# Delay and broadening of the end-point signal by gas residence and sampling

## Statement

A clearing signal that passes through independent first-order lags with time constants $\tau_1,\dots,\tau_N$ is recorded late and smeared. The centroid $m$ and the variance $\sigma^2$ of its time derivative change according to

$$
m_{\text{rec}}=m_{\text{true}}+\sum_{i=1}^{N}\tau_i ,\qquad
\sigma^2_{\text{rec}}=\sigma^2_{\text{true}}+\sum_{i=1}^{N}\tau_i^2 .
$$

If the true signal is a sharp step and there is one lag $\tau$, a threshold set at the fraction $q$ of the total change, with $0<q<1$, is crossed late by

$$
t_q=\tau\ln\frac{1}{1-q}.
$$

For an AlCl₃ product signal with a gas residence time of 0.5 s and an electronic filter of 1 s, the centroid is delayed by 1.50 s. The variance grows by 1.25 s², so a sharp step is recorded with a standard deviation of 1.12 s.

## Model and conventions

**Gas lag.** An aluminium film releases AlCl₃ at the rate $Q(t)$, in molecules per unit time, into a well-mixed chamber of volume $V$. Pumping at the constant volumetric speed $S$ is taken as the sole loss. The number density $n$ obeys

$$
V\frac{dn}{dt}=Q-Sn .
$$

Let the detector read $x_1=\kappa n+\beta$ with constant sensitivity $\kappa$ and constant background $\beta$. Define the true clearing signal as $x_0=\kappa Q/S+\beta$, the reading that would result if the density followed the release rate without delay. Multiplying the balance by $\kappa/S$ gives

$$
\tau_g\frac{dx_1}{dt}=x_0-x_1,\qquad \tau_g=\frac{V}{S},
$$

where $\tau_g$ is the residence time.

**Filter lag.** The sampling electronics pass the reading through a resistor $R$ to a capacitor $C$. The capacitor current is $C\,dx_2/dt=(x_1-x_2)/R$, so the filter is a second lag with $\tau_f=RC$. The lags are independent in the sense that no stage acts back on the one before it.

**Normalised signals.** Before $t=0$ all signals rest at the level $X_-$. The true signal changes during $0\le t\le T$ and then stays at $X_+\ne X_-$. Between these limits it is piecewise smooth and may have a finite number of jumps. Define

$$
u_i=\frac{x_i-X_-}{X_+-X_-}.
$$

Each $u_i$ runs from 0 to 1, although the AlCl₃ signal itself falls at clearing. The chain of lags becomes

$$
\tau_i\frac{du_i}{dt}+u_i=u_{i-1},\qquad i=1,\dots,N. \tag{1}
$$

**Moments.** The centroid, second moment and variance of the normalised derivative are

$$
m_i=\int t\,du_i,\qquad M_i=\int t^2\,du_i,\qquad \sigma_i^2=M_i-m_i^2 .
$$

The integrals start just before $t=0$. A jump of height $J$ at time $t_j$ contributes $Jt_j^{\,n}$ to $\int t^n du_0$. For $i\ge1$ the signals are continuous and $du_i=(du_i/dt)\,dt$.

**Existence of the moments.** For $t>T$ the remainders $r_i=1-u_i$ obey $\tau_i\,dr_i/dt+r_i=r_{i-1}$ with $r_0=0$. Solving stage by stage gives finite sums of polynomials multiplied by decaying exponentials $e^{-t/\tau_j}$. Every $u_i$ therefore tends to 1, the moments are finite, and $\int du_i=1$.

## First derivation: Laplace transform and its logarithm

**Transfer through the chain.** For $p>0$ let $U_i(p)=\int_0^\infty e^{-pt}u_i\,dt$. Since $u_i(0)=0$ for $i\ge1$, the transform of (1) is

$$
(1+p\tau_i)\,U_i=U_{i-1}.
$$

The transform of the derivative is

$$
G_i(p)=\int e^{-pt}\,du_i=p\,U_i(p),
$$

by integration by parts. This also holds for $i=0$, because a jump at $t=0$ is included in the integral. Multiplying the previous relation by $p$ and applying it $N$ times gives

$$
G_N(p)=\frac{G_0(p)}{\prod_{i=1}^{N}(1+p\tau_i)} . \tag{2}
$$

The derivative of $u_0$ vanishes after $T$, and those of the later signals decay exponentially. All $G_i$ are therefore analytic in a neighbourhood of $p=0$, and (2) extends to that neighbourhood.

**Reading off the moments.** Expanding the exponential under the integral gives

$$
G_i(p)=1-m_ip+\tfrac12M_ip^2+O(p^3).
$$

With $\ln(1+\varepsilon)=\varepsilon-\varepsilon^2/2+\dots$ this becomes

$$
\ln G_i(p)=-m_ip+\tfrac12\left(M_i-m_i^2\right)p^2+O(p^3)
=-m_ip+\tfrac12\sigma_i^2p^2+O(p^3).
$$

The logarithm turns the product in (2) into a sum:

$$
\ln G_N=\ln G_0-\sum_i\ln(1+p\tau_i)
=\ln G_0-p\sum_i\tau_i+\tfrac12p^2\sum_i\tau_i^2+O(p^3).
$$

Equating the coefficients of $p$ and of $p^2$ yields

$$
m_N=m_0+\sum_i\tau_i,\qquad \sigma_N^2=\sigma_0^2+\sum_i\tau_i^2 .
$$

**Threshold.** A unit step at $t=0$ has $G_0=1$, so one lag gives $G_1=1/(1+p\tau)$. Direct integration shows that

$$
\int_0^\infty e^{-pt}\,\frac{e^{-t/\tau}}{\tau}\,dt=\frac{1}{1+p\tau}.
$$

By the uniqueness of the Laplace transform for continuous functions, $du_1/dt=e^{-t/\tau}/\tau$ for $t>0$. Integration from 0 gives $u_1=1-e^{-t/\tau}$. Setting $u_1=q$ gives $t_q=\tau\ln[1/(1-q)]$. The true step crosses the threshold at $t=0$, so $t_q$ is the delay.

## Second derivation: areas between successive signals

**One stage.** Equation (1) states that the gap between the input and output of a stage is proportional to the slope of the output:

$$
e_i\equiv u_{i-1}-u_i=\tau_i\frac{du_i}{dt}. \tag{3}
$$

The gap is zero before $t=0$, and $t^2e_i$ tends to zero at late times. For $n=1$ and $n=2$, integration by parts therefore leaves no boundary term:

$$
\int t^n\,du_i-\int t^n\,du_{i-1}
=-\int t^n\,de_i
=n\int_0^\infty t^{n-1}e_i\,dt
=n\tau_i\int t^{n-1}\,du_i .
$$

The last step uses (3).

**Centroid.** For $n=1$ the integral on the right is $\int du_i=1$, hence

$$
m_i-m_{i-1}=\tau_i .
$$

The delay of the centroid is the area enclosed between the normalised input and output curves, counted with its sign.

**Variance.** For $n=2$ the relation reads $M_i-M_{i-1}=2\tau_im_i$. Therefore

$$
\begin{aligned}
\sigma_i^2-\sigma_{i-1}^2
&=2\tau_im_i-(m_i-m_{i-1})(m_i+m_{i-1})\\
&=2\tau_im_i-\tau_i(m_i+m_{i-1})\\
&=\tau_i(m_i-m_{i-1})=\tau_i^2 .
\end{aligned}
$$

Adding both results over $i=1,\dots,N$ gives the stated sums.

**Threshold.** For a unit step at $t=0$ and one lag, the part of the change still missing is $r=1-u_1$. It starts at $r(0)=1$ and obeys $\tau\,dr/dt=-r$. At the crossing $r=1-q$. Separating the variables gives

$$
\int_1^{1-q}\frac{dr}{r}=-\frac{t_q}{\tau}
\quad\Longrightarrow\quad
t_q=\tau\ln\frac{1}{1-q}.
$$

## What each route assumes

Both routes assume:

- constant time constants $\tau_i>0$ and linear stages that pass a steady level unchanged;
- no action of a stage on the preceding one;
- a steady state before clearing and two different steady levels before and after it.

The threshold formula further assumes a sharp step and a single lag.

**The first route**, as written here, uses transforms that are analytic around $p=0$. The finite clearing time $T$ and the exponential decay of the lags provide this. Its threshold part uses the uniqueness of the Laplace transform.

**The second route** needs finite first and second moments and a gap for which $t^2e_i$ vanishes at late times. It uses no transform, and its moment part does not require the solution of the differential equation.

Neither route requires a monotonic true signal. If the signal is monotonic, $du_i$ is a non-negative weight and $\sigma_i$ is a standard deviation. Otherwise the weight $du_i$ can change sign and $\sigma_i^2$ is its second central moment; the sum rule still holds.

## Application to the AlCl₃ signal

### Gradual clearing

Let the true signal fall linearly over an assumed clearing time $w=$ 4 s. Its derivative is uniform, with centroid $w/2$ after the start and variance $w^2/12$. The recorded derivative has its centroid at 3.50 s and a standard deviation of

$$
\sigma_{\text{rec}}=\sqrt{\frac{w^2}{12}+\tau_g^2+\tau_f^2},
$$

which is 1.61 s, against 1.15 s for the true signal. Subtracting $\tau_g+\tau_f$ from the recorded centroid and $\tau_g^2+\tau_f^2$ from the recorded variance recovers the true values.

### Threshold with both lags

For a sharp step the gas stage leaves the remainder $e^{-t/\tau_g}$. The remainder after the filter obeys

$$
\tau_f\frac{dr_2}{dt}+r_2=e^{-t/\tau_g},\qquad r_2(0)=1,
$$

with the solution, for $\tau_f\ne\tau_g$,

$$
r_2=\frac{\tau_fe^{-t/\tau_f}-\tau_ge^{-t/\tau_g}}{\tau_f-\tau_g}.
$$

Here $\tau_f=2\tau_g$. With $z=e^{-t/\tau_f}$ the solution becomes $r_2=2z-z^2$, so that $u_2=1-r_2=(1-z)^2$. Setting $u_2=q$ gives

$$
t_q^{(2)}=\tau_f\ln\frac{1}{1-\sqrt q}.
$$

The table compares this delay with those of the separate lags. All times are in seconds.

| $q$ | gas lag alone | filter alone | sum of the two | both lags in series |
|---|---|---|---|---|
| 0.1 | 0.0527 | 0.105 | 0.158 | 0.380 |
| 0.5 | 0.347 | 0.693 | 1.04 | 1.23 |
| 0.9 | 1.15 | 2.30 | 3.45 | 2.97 |

Threshold delays do not add as centroid delays do. The series delay exceeds the sum in the first two rows and falls below it in the last. The sum column is also the delay of one lag with time constant $\tau_g+\tau_f$, so such a lag does not replace the chain in a threshold calculation.

The plot below shows the series delay and the sum of the separate delays against the threshold fraction $q$, for a sharp step with $\tau_g=$ 0.5 s and $\tau_f=$ 1 s. The two curves cross at $q\approx$ 0.70; below this threshold the series delay is the longer one, above it the shorter. The horizontal line marks the centroid delay, which does not depend on $q$.

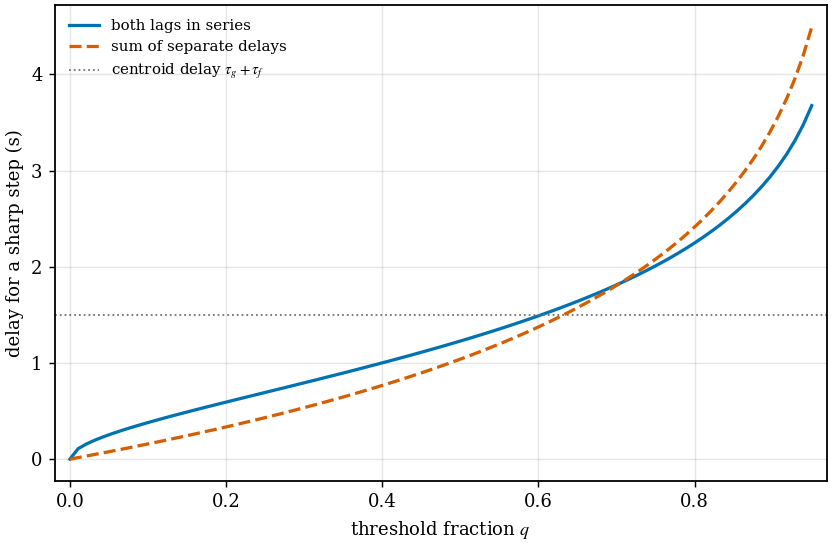

### Threshold with gradual clearing

A linear change is a uniform superposition of steps that start between 0 and $w$. For $0\le t\le w$ the recorded signal is therefore

$$
u_2(t)=\frac1w\int_0^t\left[1-r_2(t')\right]dt'
=\frac1w\left[t-\frac{\tau_f^2(1-e^{-t/\tau_f})-\tau_g^2(1-e^{-t/\tau_g})}{\tau_f-\tau_g}\right].
$$

For the assumed clearing time, the recorded signal reaches $q=$ 0.5 at 3.44 s, while the true signal reaches it at 2 s. The delay is 1.44 s, longer than the 1.23 s found for the sharp step. A threshold correction thus depends on the shape of the clearing signal, whereas the centroid correction remains $\tau_g+\tau_f$.